# Range of the quadratic formula for the exchange pressure

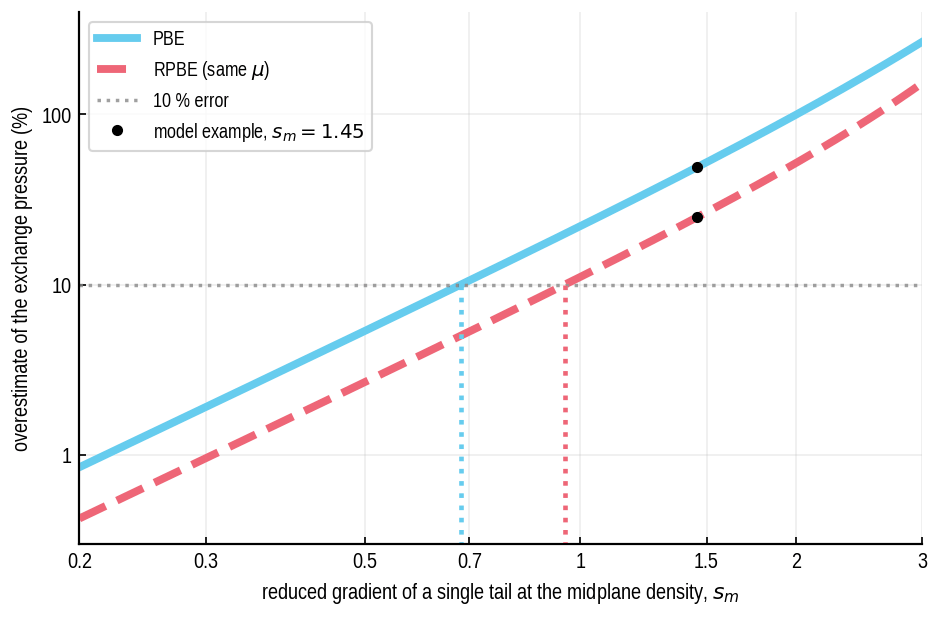

**Figure 1.** Overestimate of the exchange pressure by the quadratic formula, relative to the full PBE (solid) and RPBE (dashed) exchange functionals. The model consists of parallel atomic planes with frozen, exponentially decaying densities, with a midplane density far below that at the planes. Here $s_m=\lambda/[2(3\pi^2n_m)^{1/3}]$, where $\lambda$ is the tail's decay constant and $n_m$ the midplane density. Both axes are logarithmic.

Gradient corrections to exchange push the model planes apart relative to the local density approximation. If the exchange enhancement factor is $F=1+\mu s^2$, with $s$ the local reduced gradient, this extra pressure is simply

$$P_x=1.294\,A\,\mu\,n_m^{4/3}s_m^2,$$

where $A$ is a constant and $\mu=0.2195$ for both functionals. The formula stays within 10 % of the full result up to $s_m\approx0.68$ for PBE and $0.95$ for RPBE (dotted drop lines). Following the 1 % gridline instead gives about 0.22 and 0.31. The upper black point lies near 50 %, so there full PBE retains only about two thirds of the formula's pressure.

The curves also show how the range changes with tolerance and functional. Below $s_m\approx1$ both are nearly straight and climb two decades per decade of $s_m$: the error grows as $s_m^2$. Now follow the PBE drop line down from 10 %. It cuts the dashed curve near 5 %, so at the same $s_m$ RPBE has half the error. On this slope, half the error means a range longer by $\sqrt2$, close to the drop lines' ratio, $0.95/0.68\approx1.40$. The factor of two comes from how the functionals level off: their first departures from $\mu s^2$ are $-\mu^2s^4/\kappa$ for PBE and half that for RPBE, with the same constant $\kappa$. Towards the right edge the curves bend upwards, and the error outgrows $s_m^2$. These ranges apply to exchange alone; the correlation correction, which can cancel much of this push, needs its own test.